# How wide is the fourth defect?

Send electrons along a row of atoms and let a weak flaw turn some of them back. Each reflected electron gives the flaw a push, and that push reveals the flaw's width.

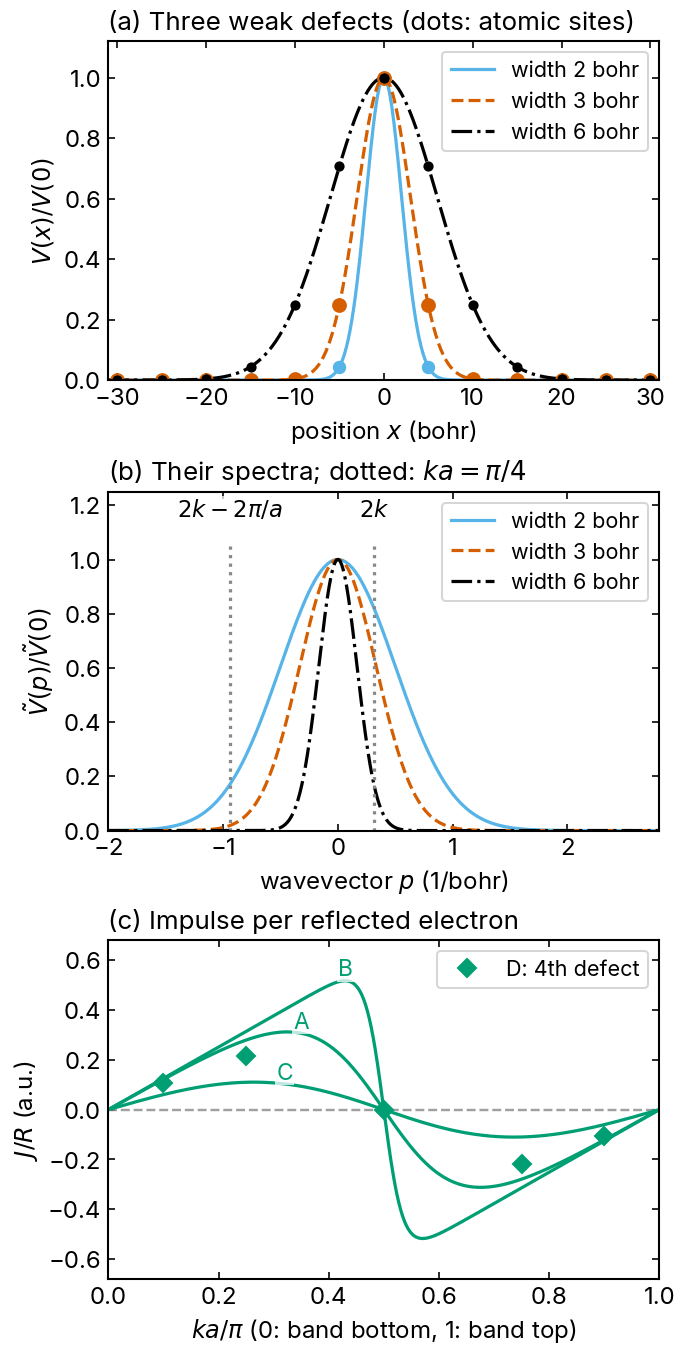

Panel (a) shows three such flaws in a model crystal: smooth bumps in energy, each centred on an atom. The atoms sit $a=5$ bohr apart. A fourth flaw, D, is also bell-shaped, but its profile isn't drawn. All we have is its five diamonds in panel (c), which show the push per reflected electron, positive when it points along the flow.

## Two kicks at once

An electron wave in this crystal exists only at the atoms, so it can't tell a kick of size $p$ from one that differs by $2\pi/a$. For an electron a quarter of the way across panel (c), two kicks matter: $0.314$ and $-0.942$, in atomic units. They are the dotted lines in panel (b), and they point in opposite directions.

The push is the average of the two, weighted by the height of the flaw's curve at each line. These heights aren't the odds of two separate events: both kicks feed the same reflected wave.

Try the light blue flaw. Its curve meets the lines at about 0.82 and 0.17, so

$$\frac{0.82\times0.314-0.17\times0.942}{0.82+0.17}\approx0.10 .$$

Only one lettered curve in panel (c) passes near this height at 0.25. That letter belongs to the narrowest of the three flaws. A narrow flaw delivers the large backward kick well, and so spoils its own forward push.

## Running it backwards

Now read the height $h$ of the second diamond from the left. The same average, solved for the weight of the backward kick relative to the forward one, gives

$$\rho=\frac{0.314-h}{0.942+h}.$$

Your reading should give a $\rho$ of about 0.08. For a bell curve of width $w$, measured in bohr from the centre to where it has dropped to 61% of its peak, this ratio is $\rho=e^{-0.395\,w^2}$. Hence

$$w\approx\sqrt{\frac{-\ln 0.08}{0.395}}\approx2.5\ \text{bohr},$$

half the distance between neighbouring atoms.

The choice of diamond matters. The middle one says nothing about width, since there the two kicks are equal and opposite and every curve passes through zero. Close to the left edge, A and B run together, because both flaws deliver almost only the small kick. To tell wide flaws apart, look at how abruptly the curve plunges through the middle: the wider the flaw, the steeper the fall.

Beyond the middle, the backward kick is the smaller of the two and wins. The flaw is then pushed against the stream that hits it, while the surrounding crystal takes up more than the whole forward push.